Poisson statistics of photons radiated by a classical current

A prescribed, conserved classical current drives the photon vacuum into a coherent state. The number of emitted photons has a Poisson distribution whose mean n̄ is fixed by the Fourier transform of the current on the light cone. The probability that the vacuum persists is exp(−n̄).

Conventions and premises

Units are Heaviside–Lorentz with ħ = c = ε₀ = 1, so that the square of the elementary charge is 4πα, with α the fine-structure constant. The metric is (+, −, −, −). The symbols x, k, v, j, J, A and e denote three-vectors, and an asterisk denotes complex conjugation. A photon of wave vector k has energy ω = |k| and one of two polarisations λ = 1, 2. The polarisation vectors e_λ(k) may be complex; they are orthonormal and orthogonal to k.

The source has charge density ρ and current density j. Their Fourier transforms, taken at ω = |k|, are

J⁰(k) = ∫ dt d³x ρ(x,t) exp(iωt − ik·x),
J(k) = ∫ dt d³x j(x,t) exp(iωt − ik·x).   (1)

Together they form the four-vector J^μ = (J⁰, J). There are three premises.

P1. The densities ρ and j are given real functions, localised in space at each time, and obey ∂ρ/∂t + ∇·j = 0. They are not operators, and the emission does not act back on them.

P2. The field is that of free space, and it couples to this source and to nothing else.

P3. As t → −∞ the transverse field is in its vacuum state |0⟩. If the source persists to t = ±∞, its coupling is multiplied by exp(−η|t|), and the limit η → 0⁺ is taken at fixed k, after t → ±∞ and before the sum or integral over k. The same factor is understood in (1), where the integrals over t < 0 and over t > 0 are each required to have a finite limit for k ≠ 0.

Statement

Define

n̄ = ∫ d³k/((2π)³ 2ω) Σ_λ |e_λ*·J(k)|²,   (2)

and let S be the evolution operator of the interaction picture from t = −∞ to t = +∞. If n̄ is finite, the following hold.

(a) The final state S|0⟩ is a coherent state, that is, an eigenstate of every photon annihilation operator.

(b) The probability that n photons are emitted is

P(n) = exp(−n̄) n̄ⁿ/n!,   (3)

and both the mean and the variance of n equal n̄.

(c) The vacuum persistence probability is

|⟨0|S|0⟩|² = exp(−n̄).   (4)

(d) The mean is Lorentz invariant and can be written

n̄ = −∫ d³k/((2π)³ 2ω) J_μ* J^μ.   (5)

A further statement holds whether or not n̄ is finite.

(e) Let n̄_B be the integral (2) restricted to a region B of k-space. If n̄_B is finite, the number of photons in B has the distribution (3) with mean n̄_B, irrespective of what is emitted outside B. The numbers in disjoint regions are statistically independent.

Proof

Step 1. The Hamiltonian separates into modes.

Take the Coulomb gauge, ∇·A = 0. The scalar potential then solves Poisson's equation with source ρ and is, by P1, a given function. The Coulomb energy is therefore a multiple of the identity operator. It contributes an overall phase to the state and is dropped. By P2 the remaining Hamiltonian is that of the free transverse field plus the interaction −∫ d³x j·A.

Enclose the field in a periodic cube of volume V and label its modes by r = (k, λ), with k ≠ 0. A finite set of modes is kept until Step 5. In the interaction picture

A(x,t) = Σ_r (2ωV)^(−1/2) [e_r a_r exp(−iωt + ik·x) + e_r* a_r† exp(iωt − ik·x)],   (6)

where [a_r, a_r′†] = δ_rr′, [a_r, a_r′] = 0 and a_r|0⟩ = 0. Since j is real, the interaction becomes

H_I(t) = −Σ_r [f_r(t) a_r† + f_r*(t) a_r],   (7)

with the numerical coefficients

f_r(t) = (2ωV)^(−1/2) ∫ d³x e_r*·j(x,t) exp(iωt − ik·x).   (8)

Terms of (7) that belong to different modes commute at all pairs of times. The evolution operator is thus a product of one factor for each mode.

Step 2. The evolution of one mode.

Drop the index r and let a prime denote the time derivative. The factor U(t) obeys the Schrödinger equation

U′ = i(f a† + f* a) U,   U(−∞) = 1.   (9)

For a complex number ξ define the unitary displacement operator

D(ξ) = exp(ξa† − ξ*a) = exp(−|ξ|²/2) exp(ξa†) exp(−ξ*a).   (10)

The second form follows from the Baker–Campbell–Hausdorff formula exp(X + Y) = exp(X) exp(Y) exp(−[X,Y]/2), valid when [X,Y] commutes with X and Y. Here X = ξa†, Y = −ξ*a and [X,Y] = |ξ|².

Let ξ depend on time and differentiate the three factors in (10). The first gives −(ξ′ξ* + ξξ*′)/2 and the second gives ξ′a†. The third gives −ξ*′a, standing to the right of exp(ξa†). The commutator [a, exp(ξa†)] = ξ exp(ξa†) implies exp(ξa†) a = (a − ξ) exp(ξa†), so moving this term to the left turns it into −ξ*′(a − ξ). Adding the three contributions,

D′ = [ξ′a† − ξ*′a − i Im(ξ*ξ′)] D.   (11)

Now put U = exp(iφ) D(ξ) with real φ. Then

U′ = [ξ′a† − ξ*′a + iφ′ − i Im(ξ*ξ′)] U.

This agrees with (9) if ξ′ = if, which also gives −ξ*′ = if*, and if φ′ = Im(ξ*ξ′). With the initial condition,

ξ(t) = i ∫ f(t₁) dt₁,   φ(t) = ∫ Im[ξ*(t₁) ξ′(t₁)] dt₁,   (12)

both integrals running from −∞ to t. This solves (9) for any strength of the current.

Step 3. The final state.

At t = +∞, equations (1), (8) and (12) give for mode r

ξ_r = i (2ωV)^(−1/2) e_r*·J(k).   (13)

Apply (10) to the vacuum. The factor exp(−ξ*a) leaves |0⟩ unchanged, and (a†)ⁿ|0⟩ = √(n!) |n⟩. Each mode therefore ends in the state

U|0⟩ = exp(iφ) exp(−|ξ|²/2) Σ_n [ξⁿ/√(n!)] |n⟩,   (14)

where n runs from 0 to ∞. The commutator used in Step 2 shows that a exp(ξa†)|0⟩ = ξ exp(ξa†)|0⟩. The state S|0⟩ is the product of the states (14), so a_r S|0⟩ = ξ_r S|0⟩ for every r. This proves (a). The phases φ cancel from all the probabilities below.

Step 4. Counting the photons.

By (14), mode r holds n photons with probability p_r(n) = exp(−|ξ_r|²) |ξ_r|²ⁿ/n!. The generating function of this distribution is

G_r(z) = Σ_n p_r(n) zⁿ = exp[(z − 1)|ξ_r|²].   (15)

Because the state is a product over modes, the occupation numbers are independent random variables. The generating function of a sum of independent variables is the product of their generating functions. For the number of photons in the modes of a region B this gives

G_B(z) = exp[(z − 1) n̄_B],   n̄_B = Σ_(r in B) |ξ_r|².   (16)

Summing over the occupations of a mode outside B multiplies (16) by G_r(1) = 1, so those modes have no effect on it. The coefficient of zⁿ in (16) is exp(−n̄_B) n̄_Bⁿ/n!, the Poisson distribution. The first two derivatives at z = 1 give ⟨n⟩ = n̄_B and ⟨n(n − 1)⟩ = n̄_B². The variance is then n̄_B² + n̄_B − n̄_B² = n̄_B. Disjoint regions contain different modes, so their counts are independent.

Step 5. The continuum limit.

Include all the modes of B and let V → ∞, so that the sum over k becomes V ∫ d³k/(2π)³. The volume cancels against the factor 1/V in |ξ_r|², and (13) gives

n̄_B = ∫_B d³k/((2π)³ 2ω) Σ_λ |e_λ*·J(k)|².   (17)

The probabilities are continuous functions of n̄_B, so they keep their Poisson form whenever (17) is finite. This proves (e). Taking B to be all of k-space gives (2) and (3), which proves (b). The vacuum is the one state with no photon in any mode, so |⟨0|S|0⟩|² = P(0) = exp(−n̄). This proves (c).

Step 6. The covariant form.

The vectors e₁, e₂ and k/ω form an orthonormal basis, and hence

Σ_λ |e_λ*·J|² = |J|² − |k·J|²/ω².   (18)

Multiply the continuity equation by exp(iωt − ik·x) and integrate by parts over space and time. The switching factor contributes a term equal to η times integrals that are finite by P3, and this term vanishes as η → 0⁺. What remains is ωJ⁰ = k·J. The right side of (18) is then |J|² − |J⁰|² = −J_μ* J^μ, which gives (5). Both this scalar product and the measure d³k/(2ω) are Lorentz invariant. This proves (d).

A charge brought suddenly to rest

Let a charge q, with q² = 4πα, move along x = vt for t < 0 and rest at the origin for t > 0. Its speed is β = |v| < 1. The current density is qv δ³(x − vt) for t < 0 and zero afterwards. The space integral in (1) leaves qv exp[i(ω − k·v)t + ηt], and integration over t < 0 gives

J = qv/[η + i(ω − k·v)] → −iqv/(ω − k·v).   (19)

The charge density contributes both before and after the stop, with the result J⁰ = −iq/(ω − k·v) + iq/ω. It follows that ωJ⁰ = −iq k·v/(ω − k·v) = k·J, as conservation requires.

Let θ be the angle between k and v. Equations (18) and (19) give

Σ_λ |e_λ*·J|² = 4πα β² sin²θ/[ω²(1 − β cos θ)²].

Insert this in (17), with d³k = 2πω² dω du after the azimuthal integration and u = cos θ. The mean number of photons in dω and du is

dn̄ = (α/(2π)) (dω/ω) β²(1 − u²) du/(1 − βu)².   (20)

For the integral over −1 ≤ u ≤ 1 substitute w = 1 − βu, so that β²(1 − u²) = −(1 − β²) + 2w − w². With w running from 1 − β to 1 + β, the angular integral is

(1/β) ∫ [−(1 − β²)/w² + 2/w − 1] dw = (2/β) ln[(1 + β)/(1 − β)] − 4,

since the first and third terms each contribute −2. For the band B defined by ω₁ ≤ ω ≤ ω₂, with all directions included,

n̄_B = C ln(ω₂/ω₁),   C = (α/π) [(1/β) ln((1 + β)/(1 − β)) − 2].   (21)

The integral over all frequencies diverges logarithmically at both ends, so statement (e) is the one that applies to this current. The probability that the band stays empty, and the mean energy E_B = ∫ ω dn̄ radiated into it, are

P_B(0) = exp(−n̄_B) = (ω₁/ω₂)^C,   E_B = C(ω₂ − ω₁).   (22)

As ω₁ → 0 at fixed ω₂, the mean n̄_B grows without bound, and the probability (3) of any fixed number of photons tends to zero. The mean energy tends to the finite value Cω₂.

The meaning of "sudden" follows from (1). Suppose that the charge instead slows down along the same line during 0 < t < τ, at speeds not exceeding β. This adds to J a vector parallel to v of modulus at most |q|βτ. By (19), |J| is at least |q|β/[(1 + β)ω]. Hence J is multiplied by a factor 1 + δ with |δ| ≤ (1 + β)ωτ, and throughout the band

|δ| ≤ τ/τ₀,   τ₀ = 1/[(1 + β)ω₂].   (23)

Equation (21) is thus recovered for τ ≪ τ₀.

Numerical illustration

An electron of kinetic energy T = 30 keV is suddenly stopped in a tungsten anode, and photons are counted in the soft band from ω₁ = 1 eV to ω₂ = 100 eV. The model assumed is that of the preceding section: the anode halts the electron at one instant, and the field is that of free space. No property of tungsten enters, and the results are those of this model.

With the electron rest energy mₑ = 511.0 keV, the Lorentz factor is γ = 1 + T/mₑ = 1.0587, and the speed is β = √(1 − 1/γ²) = 0.3284. With ħ restored, the time scale in (23) is τ₀ = 4.96 × 10⁻¹⁸ s. Equation (21) gives

C = 1.79 × 10⁻⁴,   n̄_B = C × 4.605 = 8.23 × 10⁻⁴.

By (3), the probabilities of finding no photon, one photon and two photons in the band are

P_B(0) = 0.999177,
P_B(1) = 8.22 × 10⁻⁴,
P_B(2) = 3.38 × 10⁻⁷.

At least one photon appears in the band with probability 1 − P_B(0) = 8.23 × 10⁻⁴. The ratio of two-photon to one-photon events is n̄_B/2 = 4.11 × 10⁻⁴. By (22), the mean energy radiated into the band is E_B = 0.0177 eV per stopped electron, a fraction 5.90 × 10⁻⁷ of its kinetic energy.

The kinetic energy T is varied in the figure, which shows the mean n̄_B for the fixed band from 1 eV to 100 eV, together with the leading term of (21) at small speed, C ≈ 2αβ²/(3π). For T ≪ mₑ the two curves agree and the mean grows in proportion to T. For T ≫ mₑ the leading term levels off, while the full result keeps rising logarithmically, though it stays well below one photon over the whole range shown.

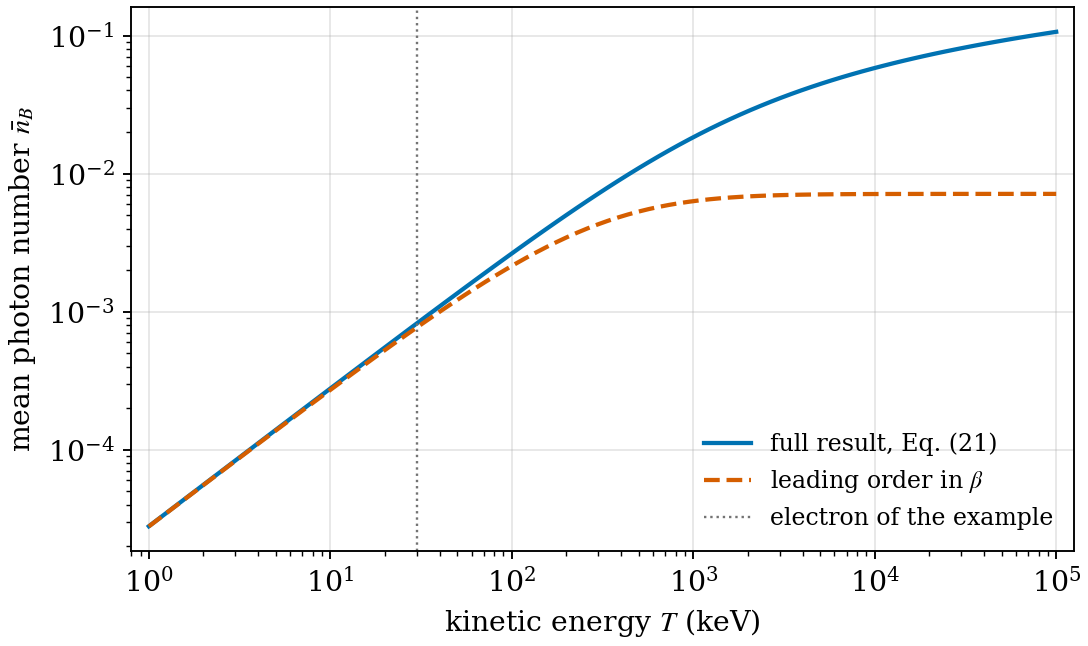

